\section*{Optimum line fraction with width-dependent resistivity}

\subsection*{Statement}

Parallel metal lines of width $w$ repeat with pitch $p$, so that the space between neighbours is $p-w$. The resistivity of a line is $\rho_0(1+q/w)$, with $\rho_0>0$ and a length $q\ge 0$, and its capacitance is that of its two sidewalls, proportional to $1/(p-w)$. At fixed pitch and line thickness, the product $rc$ of resistance and capacitance per unit length has a single minimum on $0<w<p$, at
\begin{equation}
w_*=\frac{p-3q+\sqrt{(p-3q)^2+16pq}}{4}.
\label{eq:result}
\end{equation}
The optimum line fraction $w_*/p$ rises steadily with $q/p$. It equals $1/2$ at $q=0$ and tends to $2/3$ as $q/p\to\infty$. At the optimum the ratio of line to space is
\begin{equation}
\frac{w_*}{p-w_*}=1+\frac{q}{w_*+q}.
\label{eq:ratio}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each line has a rectangular cross-section of width $w$ and thickness $t$. The pitch $p$, the thickness $t$ and the line length $L$ are held fixed while $w$ varies.
\item The resistivity is $\rho(w)=\rho_0(1+q/w)$, where $\rho_0$ and $q$ do not depend on $w$. The length $q$ is thus the width at which $\rho$ equals $2\rho_0$.
\item The two neighbours of the line are held at constant potential. Each facing pair of sidewalls acts as a parallel-plate capacitor of height $t$ and gap $p-w$, filled with a dielectric of permittivity $\varepsilon$. No other capacitance is included.
\item The line has no inductance and no leakage. An ideal voltage source drives its near end, and its far end is open.
\end{enumerate}

Lower-case $r$ and $c$ denote resistance and capacitance per unit length.

\subsection*{Why the product $rc$ is the quantity to minimise}

Let $V(x,\tau)$ be the potential at position $x$ and time $\tau$, and let $I(x,\tau)$ be the current towards increasing $x$. Ohm's law and charge conservation for a short piece of line give
\begin{equation}
\frac{\partial V}{\partial x}=-rI,\qquad
\frac{\partial I}{\partial x}=-c\,\frac{\partial V}{\partial \tau}.
\end{equation}
Differentiating the first relation with respect to $x$ and inserting the second eliminates the current:
\begin{equation}
\frac{\partial^2 V}{\partial x^2}=rc\,\frac{\partial V}{\partial \tau}.
\end{equation}
Let the line be initially at zero potential, and let the source step to $V_0$ at $\tau=0$. With $v=V/V_0$, $\xi=x/L$ and $\theta=\tau/(rcL^2)$, the problem becomes
\begin{equation}
\frac{\partial^2 v}{\partial \xi^2}=\frac{\partial v}{\partial\theta},\qquad
v(0,\theta)=1,\qquad
\left.\frac{\partial v}{\partial \xi}\right|_{\xi=1}=0,\qquad
v(\xi,0)=0,
\end{equation}
where the condition at $\xi=0$ holds for $\theta>0$ and the initial condition for $0<\xi\le 1$. The condition at $\xi=1$ states that no current leaves the open end.

None of these relations contains $w$, $p$, $q$ or any other property of the line. The value of $\theta$ at which the far end first reaches a chosen fraction of $V_0$ is therefore a pure number, set by that fraction. The corresponding time is this number multiplied by $rcL^2$. At fixed $L$, the width that minimises $rc$ minimises the delay for every choice of threshold between 0 and 1, and a ratio of two delays at the same threshold equals the ratio of the two values of $rc$.

\subsection*{The product as a function of width}

The cross-sectional area is $wt$, so premise 2 gives
\begin{equation}
r=\frac{\rho_0}{wt}\left(1+\frac{q}{w}\right)=\frac{\rho_0(w+q)}{w^2t}.
\label{eq:r}
\end{equation}
The two sidewall capacitors are in parallel, because both neighbours are at constant potential. Their sum is
\begin{equation}
c=\frac{2\varepsilon t}{p-w}.
\label{eq:c}
\end{equation}
In the product the thickness cancels:
\begin{equation}
rc=2\varepsilon\rho_0\,\frac{w+q}{w^2(p-w)}.
\label{eq:rc}
\end{equation}
The prefactor $2\varepsilon\rho_0$ does not depend on $w$ and has no influence on the position of the minimum. The same holds for any other width-independent factor in the capacitance, which is why the statement needs no more than the proportionality to $1/(p-w)$.

Two dimensionless variables reduce the problem to one parameter. Define the line fraction $u=w/p$ and the scaled length $s=q/p$. Then
\begin{equation}
rc=\frac{2\varepsilon\rho_0}{p^2}\,g(u),\qquad
g(u)=\frac{u+s}{u^2(1-u)},\qquad 0<u<1.
\label{eq:g}
\end{equation}

\subsection*{The stationary condition}

On $0<u<1$ the function $g$ is positive, so $g$ and $\ln g$ rise and fall together. The logarithm turns the product into a sum:
\begin{equation}
\ln g=\ln(u+s)-2\ln u-\ln(1-u).
\end{equation}
Its derivative is
\begin{equation}
\frac{d\ln g}{du}=\frac{1}{u+s}-\frac{2}{u}+\frac{1}{1-u}.
\label{eq:dlog}
\end{equation}
Over the common denominator $u(u+s)(1-u)$ the numerator is
\begin{equation}
u(1-u)-2(u+s)(1-u)+u(u+s).
\end{equation}
The three products expand to $u-u^2$, to $-2u+2u^2-2s+2su$ and to $u^2+su$. Their sum is
\begin{equation}
P(u)=2u^2-(1-3s)u-2s,
\label{eq:P}
\end{equation}
and hence
\begin{equation}
\frac{d\ln g}{du}=\frac{P(u)}{u(u+s)(1-u)}.
\label{eq:sign}
\end{equation}
The denominator is positive on $0<u<1$, so the sign of the slope is the sign of $P$.

\subsection*{One minimum, and its bracket}

Take $s>0$ first. At three points the quadratic has the values
\begin{equation}
P(0)=-2s,\qquad P\!\left(\tfrac12\right)=-\frac{s}{2},\qquad P\!\left(\tfrac23\right)=\frac29.
\end{equation}
The product of the two roots of $P$ is $-s$, which is negative. One root is therefore negative and the other positive. Since $P$ changes sign between $1/2$ and $2/3$, the positive root $u_*$ satisfies
\begin{equation}
\frac12<u_*<\frac23 .
\label{eq:bracket}
\end{equation}
The leading coefficient of $P$ is positive, so $P<0$ for $0<u<u_*$ and $P>0$ for $u_*<u<1$. By Eq.~(\ref{eq:sign}), $g$ falls up to $u_*$ and rises beyond it. The stationary point is thus the global minimum on the whole interval.

For $s=0$ the quadratic is $P(u)=u(2u-1)$. It is negative for $0<u<1/2$ and positive for $1/2<u<1$, so the minimum lies at $u_*=1/2$.

\subsection*{Closed form}

The quadratic formula applied to $P(u)=0$ gives, for the larger root,
\begin{equation}
u_*=\frac{1-3s+D}{4},\qquad D=\sqrt{(1-3s)^2+16s}.
\label{eq:ustar}
\end{equation}
For $s>0$ the other root is the negative one and lies outside the interval. For $s=0$ the formula gives $1/2$, as required. The radicand factorises:
\begin{equation}
(1-3s)^2+16s=1+10s+9s^2=(1+s)(1+9s).
\label{eq:factor}
\end{equation}
Multiplying Eq.~(\ref{eq:ustar}) by $p$ and setting $s=q/p$ yields Eq.~(\ref{eq:result}).

The ratio of line to space follows from Eq.~(\ref{eq:dlog}). Setting the derivative to zero and multiplying by $u$ gives
\begin{equation}
\frac{u_*}{1-u_*}=2-\frac{u_*}{u_*+s}=1+\frac{s}{u_*+s},
\end{equation}
which is Eq.~(\ref{eq:ratio}) in scaled form. Its two sides have a direct meaning. The left side is $d\ln c/d\ln w$, the relative growth of capacitance per relative growth of width. The right side is $-d\ln r/d\ln w$, the relative fall of resistance. With constant resistivity, the resistance varies as $1/w$ and the balance requires equal line and space. For $q\gg w$ it approaches a $1/w^2$ dependence, and the balance approaches a line twice as wide as the space.

\subsection*{Steady rise with $q/p$}

The condition $P(u_*)=0$ is linear in $s$. Collecting the terms with $s$ gives $s(2-3u_*)=u_*(2u_*-1)$, so that
\begin{equation}
s=\frac{u_*(2u_*-1)}{2-3u_*}.
\label{eq:inverse}
\end{equation}
For $1/2<u_*<2/3$ the numerator is positive and increases with $u_*$, while the denominator is positive and decreases. Hence $s$ increases strictly with $u_*$, from 0 at $u_*=1/2$ without bound as $u_*\to 2/3$. The inverse function $u_*(s)$ therefore increases strictly from $1/2$ towards $2/3$. This proves both the direction of the shift and its two limits.

The optimum line fraction climbs steadily from near 1/2 to near 2/3, and most of the rise falls between $q/p=1/10$ and $q/p=10$. The curve shows $w_*/p$ from Eq.~(\ref{eq:ustar}) against $q/p$ on a logarithmic axis, with the two limits as horizontal lines; no other parameter enters.

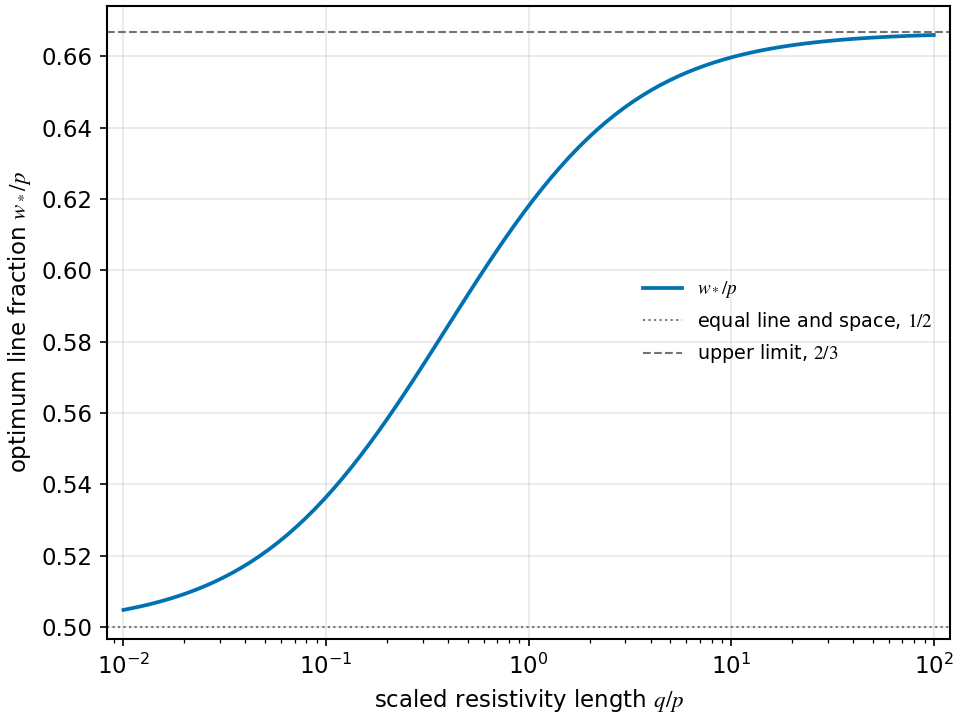

\subsection*{Expansions at the two ends}

For small $s$, insert $y=10s+9s^2$ into $\sqrt{1+y}=1+y/2-y^2/8+O(y^3)$:
\begin{equation}
D=1+5s+\left(\frac92-\frac{25}{2}\right)s^2+O(s^3)=1+5s-8s^2+O(s^3).
\end{equation}
Equation~(\ref{eq:ustar}) then gives $u_*=1/2+s/2-2s^2+O(s^3)$, or
\begin{equation}
w_*=\frac p2+\frac q2-\frac{2q^2}{p}+O\!\left(\frac{q^3}{p^2}\right).
\label{eq:small}
\end{equation}
To first order in $q/p$ the optimum line is wider than half the pitch by $q/2$, whatever the pitch.

For large $s$, take $3s$ out of the root:
\begin{equation}
D=3s\sqrt{1+\frac{10}{9s}+\frac{1}{9s^2}}
=3s+\frac53-\frac{8}{27s}+O\!\left(\frac1{s^2}\right).
\end{equation}
The terms $-3s$ and $3s$ cancel in Eq.~(\ref{eq:ustar}), which leaves
\begin{equation}
u_*=\frac23-\frac{2}{27s}+O\!\left(\frac1{s^2}\right).
\end{equation}

\subsection*{Minimum value and the cost of equal line and space}

Adding $u_*$ to Eq.~(\ref{eq:inverse}) gives
\begin{equation}
u_*+s=\frac{u_*(2-3u_*)+u_*(2u_*-1)}{2-3u_*}=\frac{u_*(1-u_*)}{2-3u_*}.
\label{eq:sum}
\end{equation}
Inserted into Eq.~(\ref{eq:g}), this yields the minimum
\begin{equation}
g(u_*)=\frac{1}{u_*(2-3u_*)},\qquad
(rc)_{\min}=\frac{2\varepsilon\rho_0}{p^2}\,\frac{1}{u_*(2-3u_*)}.
\label{eq:min}
\end{equation}
A layout with equal line and space has $g(1/2)=4+8s$. Relative to the optimum, its $rc$ product is larger by the factor
\begin{equation}
K=\frac{g(1/2)}{g(u_*)}=(4+8s)\,u_*(2-3u_*).
\label{eq:K}
\end{equation}
From the small-$s$ expansion of $u_*$ one finds $u_*(2-3u_*)=1/4-s/2+5s^2/4+O(s^3)$. Multiplication by $4+8s$ cancels the linear term and gives
\begin{equation}
K=1+s^2+O(s^3).
\label{eq:Ksmall}
\end{equation}
The width shifts in first order of $q/p$, but the delay gained by following the shift is of second order.

The curvature at the minimum explains this difference. Because $P(u_*)=0$, differentiating Eq.~(\ref{eq:sign}) leaves one term at $u_*$, with $P'(u_*)=4u_*-(1-3s)=D$. With Eq.~(\ref{eq:sum}) for $u_*+s$, the curvature is
\begin{equation}
\kappa=\left.\frac{d^2\ln g}{du^2}\right|_{u_*}=\frac{D\,(2-3u_*)}{u_*^2(1-u_*)^2}.
\label{eq:kappa}
\end{equation}
A width that misses $w_*$ by $\delta w$ therefore raises $rc$ by the relative amount $\frac12\kappa(\delta w/p)^2$, to second order in $\delta w/p$. At $s=0$ the curvature is $\kappa=8$. With $\delta w=-q/2$ to first order, this reproduces the term $s^2$ in Eq.~(\ref{eq:Ksmall}).

\subsection*{Numerical illustration}

Consider a model metal line at a pitch of $p=200$~nm with an assumed resistivity length of $q=10$~nm. The scaled length is $s=0.0500$. The values below belong to this model. They require neither $\rho_0$ nor $\varepsilon$, $t$ or $L$, because the optimum width and the ratios of $rc$ do not contain them.

The factorised root in Eq.~(\ref{eq:factor}) is $D=1.2339$. Equation~(\ref{eq:result}) gives
\begin{equation}
w_*=104.19~\mathrm{nm},\qquad
p-w_*=95.81~\mathrm{nm},\qquad
\frac{w_*}{p}=0.5210.
\end{equation}
The ratio of line to space is $1.088$, in agreement with $1+q/(w_*+q)$ from Eq.~(\ref{eq:ratio}). The line is wider than half the pitch by $4.19$~nm, less than $1/20$ of the pitch. The expansion in Eq.~(\ref{eq:small}), cut after the quadratic term, gives a width of $104.0$~nm.

For equal line and space, Eq.~(\ref{eq:K}) gives an $rc$ product that exceeds the minimum by $0.191$\%. The curvature in Eq.~(\ref{eq:kappa}) is $\kappa=8.66$, and the quadratic estimate $\frac12\kappa(\delta w/p)^2$ of the same excess is $0.190$\%. Under the stated drive conditions, these percentages are also the relative excess in delay. In this model, widening the line from half the pitch to $w_*$ thus shortens the delay by less than 1\%.